Lecturer: The problem concerns a model ring in which Mn and Cu sites alternate. A Mn site carries an assumed spin S_A = 5/2 and a Cu site an assumed spin S_B = 1/2. Neighbours are coupled by

H = J Σ S_i·S_j,

where each bond is counted once and J > 0 favours antiparallel spins. Spins are in units of ħ, so J is an energy. The assumed exchange is J = 3 meV and the assumed Mn–Cu distance is d = 0.5 nm. There is no anisotropy and no applied field. The ring has N cells of length 2d, N is even, and the ring's length is a whole multiple of λ = 5 nm. Within harmonic spin-wave theory, find:

(a) the two magnon energies as functions of the wavenumber k;
(b) the gap of the upper branch at k = 0, and the coefficient D in ħω₋ ≈ Dk² for the lower branch;
(c) both energies at wavelength λ and at the zone boundary k = π/(2d);
(d) the sense of precession and the spin carried by each magnon;
(e) the spectrum when both sublattices carry spin 5/2, with J and d unchanged.

Student: The coupling is antiferromagnetic. Why not take the antiferromagnet's linear dispersion and put in an average spin?

Lecturer: Because the two spins enter the equations separately. Take the reference state with Mn spins along +z and Cu spins along −z. The harmonic Holstein–Primakoff form is

Mn: Sᶻ = S_A − a†a, S⁺ ≈ √(2S_A) a
Cu: Sᶻ = −S_B + b†b, S⁺ ≈ √(2S_B) b†

with S⁺ = Sˣ + iSʸ. Put this into one bond, using S_i·S_j = SᶻSᶻ + ½(S⁺S⁻ + S⁻S⁺), and keep terms up to second order in the bosons:

S_i·S_j ≈ −S_A S_B + S_B a†a + S_A b†b + √(S_A S_B)(ab + a†b†).

Student: You have S_B multiplying the Mn boson. Is that a slip?

Lecturer: No. A deviation on a Mn site costs energy because its neighbours are Cu spins, so the cost is proportional to S_B. For a Cu site the cost is proportional to S_A.

Now sum over the ring. Each site has z = 2 neighbours. With Fourier operators a_k and b_k defined using the actual site positions, the two neighbours at ±d contribute e^(ikd) + e^(−ikd) = 2 cos kd. Define γ = cos kd. Then

H = −NJzS_A S_B + Jz Σ_k [S_B a_k†a_k + S_A b_k†b_k + √(S_A S_B) γ (a_k b_−k + a_k†b_−k†)].

Student: The last term creates bosons in pairs. How can you read off energies when the boson number isn't conserved?

Lecturer: Look for operators that oscillate at one frequency. The commutators close on a pair:

[a_k, H] = Jz [S_B a_k + √(S_A S_B) γ b_−k†]
[b_−k†, H] = −Jz [√(S_A S_B) γ a_k + S_A b_−k†].

Since iħ dX/dt = [X, H], a solution varying as e^(−iEt/ħ) requires

(E − JzS_B)(E + JzS_A) + (Jz)² S_A S_B γ² = 0,

which is

E² + Jz(S_A − S_B)E − (Jz)² S_A S_B (1 − γ²) = 0.

The roots are

E = (Jz/2)[−(S_A − S_B) ± √((S_A + S_B)² − 4S_A S_B γ²)].

Student: One of those roots is negative. Doesn't that mean that the reference state is unstable?

Lecturer: Check what kind of operator belongs to it. Write the mode operator as X = u a_k + v b_−k†, with real u and v, and demand [X, H] = EX. Its commutator with its own adjoint is [X, X†] = u² − v².

For the upper root, E ≥ 0, the condition gives v/u = Jz√(S_A S_B) γ/(E + JzS_A). With S_A > S_B this is smaller than 1 in size, so u² − v² > 0. X is an annihilation operator, and it removes energy E.

For the lower root, set E = −ħω₊. Then u/v = Jz√(S_A S_B) γ/(ħω₊ + JzS_B). Since ħω₊ ≥ Jz(S_A − S_B), the denominator is at least JzS_A, and this ratio is also smaller than 1 in size. Now u² − v² < 0, so X is a creation operator. It adds the energy ħω₊, which is positive. No excitation has negative energy.

That settles (a):

ħω∓ = (Jz/2)[√((S_A + S_B)² − 4S_A S_B γ²) ∓ (S_A − S_B)].

For z = 2 and spins 5/2 and 1/2 this becomes

ħω∓ = J[√(9 − 5 cos² kd) ∓ 2].

Student: For (b), I can get the gap without all this. Reverse one Cu spin between two fixed Mn spins. The two bonds change from −2JS_A S_B to +2JS_A S_B, so the cost is 4JS_A S_B = 15.0 meV. Isn't that the gap?

Lecturer: At k = 0 we have γ = 1, and the square root equals S_A − S_B. Therefore

ħω₊(0) = Jz(S_A − S_B) = (3 meV)(2)(5/2 − 1/2) = 12.0 meV.

Your count holds the Mn spins still. In the k = 0 mode they move too: the solution has a : b† = −√S_B : √S_A. Multiplying by √(2S_A) and √(2S_B) gives transverse spins of equal size and opposite direction on the two sublattices. The pair term then lowers the energy below your frozen-neighbour value.

Student: And the lower branch has no gap at all?

Lecturer: Its solution at k = 0 has a : b† = √S_A : −√S_B, so the transverse spins are in the ratio S_A : −S_B. That is a rigid tilt of the whole antiparallel arrangement. H depends only on scalar products of spins, so the tilt costs nothing.

Near k = 0, rewrite the square root as

√((S_A − S_B)² + 4S_A S_B (1 − γ²)).

Expanding it to first order in 1 − γ² gives

ħω₋ ≈ JzS_A S_B (1 − γ²)/(S_A − S_B).

Here 1 − γ² = sin² kd ≈ k²d², so

D = JzS_A S_B d²/(S_A − S_B)
= (3 meV)(2)(5/2)(1/2)(0.5 nm)²/2
= 0.938 meV nm².

Student: Then (c) is quick. I take k = 2π/λ = 1.26 nm⁻¹ and get Dk² = 1.48 meV. Why should I bother with the square root?

Lecturer: Compare the two. Here kd = 0.628, so γ² = 0.655, and

ħω₋ = (3 meV)[√(9 − 5 × 0.655) − 2] = 1.18 meV.

Your value is higher by 26 percent.

Student: Could the error have gone the other way at some other wavelength?

Lecturer: No. Two replacements were made, and each raises the result. First, sin² kd ≤ k²d². Second, √(1 + y) ≤ 1 + y/2 for y ≥ 0. So Dk² is an upper bound on the harmonic ħω₋.

For the upper branch, subtract the two formulas. The square roots cancel, leaving

ħω₊ − ħω₋ = Jz(S_A − S_B)

at every k. At wavelength λ this gives

ħω₊ = 1.18 meV + 12.0 meV = 13.2 meV.

Student: What happens at the zone boundary? Do the branches come together there?

Lecturer: Their separation is the same at every k, so they don't. At k = π/(2d), γ = 0 and the pair term vanishes. The sublattices decouple:

ħω₋ = JzS_B = (3 meV)(2)(1/2) = 3.00 meV
ħω₊ = JzS_A = (3 meV)(2)(5/2) = 15.0 meV.

The second number is your frozen-neighbour energy. The lower mode now lives on the Mn sites and the upper one on the Cu sites.

The magnon energy ħω is plotted here against k from zero to the zone boundary, for spins 5/2 and 1/2 with J = 3 meV and d = 0.5 nm. The lower branch follows Dk² only at small k, then flattens while the quadratic curve keeps climbing. The upper branch has the same shape, shifted up by the constant separation, and reaches your frozen-neighbour energy only at the zone boundary.

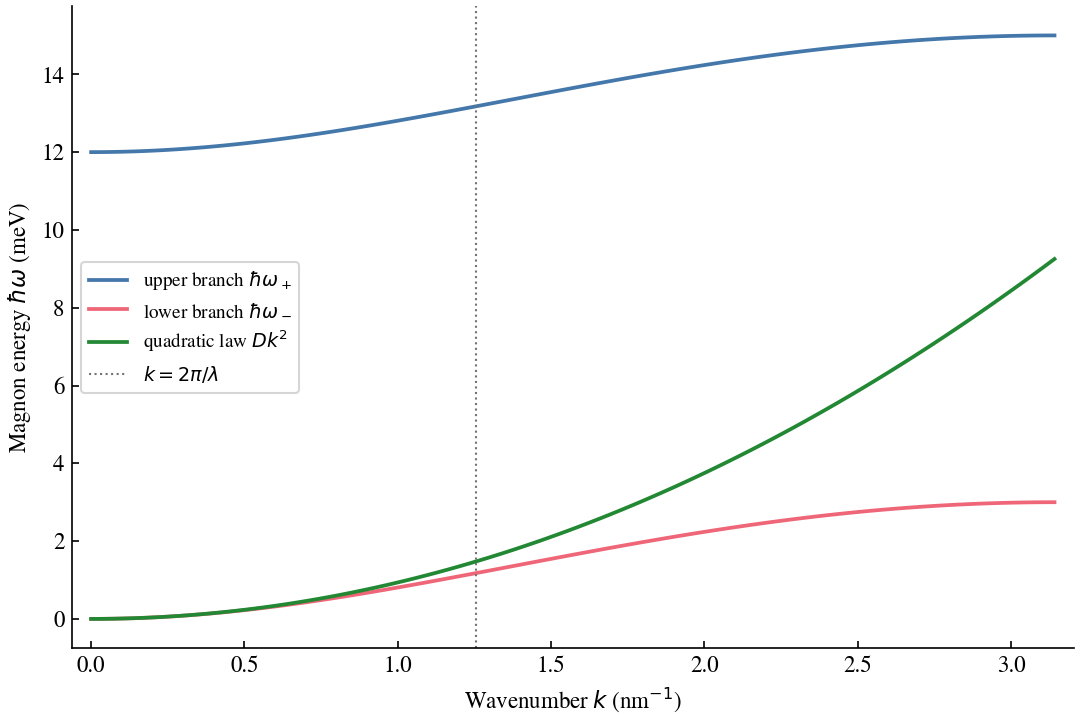

Student: So my estimate was right, but for the wrong k. For (d), both magnons are spin deviations. Why should they precess in opposite senses?

Lecturer: Because a and b† both stand for S⁺. In the lower-branch mode, S⁺ on both sublattices varies as e^(−iω₋t). Seen with +z pointing towards you, that is clockwise rotation. In the upper-branch mode the root is E = −ħω₊, so S⁺ varies as e^(+iω₊t), which is anticlockwise.

The spin follows from the total Sᶻ,

Sᶻ_total = N(S_A − S_B) − Σ_k a_k†a_k + Σ_k b_k†b_k.

The lower-branch creation operator mixes a_k† with b_−k, and both lower Sᶻ_total by 1. The upper-branch creation operator mixes b_−k† with a_k, and both raise it by 1. The lower magnon therefore carries −ħ along z and the upper one +ħ.

Student: In (e) you set S_A = S_B. Your D then has zero in the denominator. Doesn't the theory break down?

Lecturer: The expansion does, because it divided by S_A − S_B. The formula before expansion remains usable. With S_A = S_B = S,

ħω₋ = ħω₊ = JzS√(1 − γ²) = JzS|sin kd|.

The gap has closed and the two branches coincide. For small k the energy is JzSd|k|, which is linear. The magnon velocity is

v = JzSd/ħ = (3 meV)(2)(5/2)(0.5 nm)/ħ = 1.14 × 10⁴ m/s.

Student: So the linear law I wanted at the start is the case of equal spins. What decides between the two shapes when the spins are nearly equal?

Lecturer: The two terms under the rewritten square root, (S_A − S_B)² and 4S_A S_B sin² kd. If the first dominates, the lower branch is quadratic at small k. If the second dominates while kd is still small, both branches follow the linear law, shifted by ∓Jz(S_A − S_B)/2. As S_A − S_B goes to zero, the quadratic region shrinks to the point k = 0.

Student: Then my answers for the 5/2–1/2 chain are these:

(a) ħω∓ = J[√(9 − 5 cos² kd) ∓ 2].
(b) The gap is 12.0 meV and D = 0.938 meV nm².
(c) At λ = 5 nm the energies are 1.18 meV and 13.2 meV. At the zone boundary they are 3.00 meV and 15.0 meV.
(d) The lower magnon turns clockwise and carries −ħ. The upper one turns anticlockwise and carries +ħ.

And for (e), with spin 5/2 on both sublattices, the branches merge into ħω = 5J|sin kd|, with v = 1.14 × 10⁴ m/s.

Lecturer: Yes. They hold for the model's assumed J, d and spins, with the antiparallel reference state and boson terms kept to second order.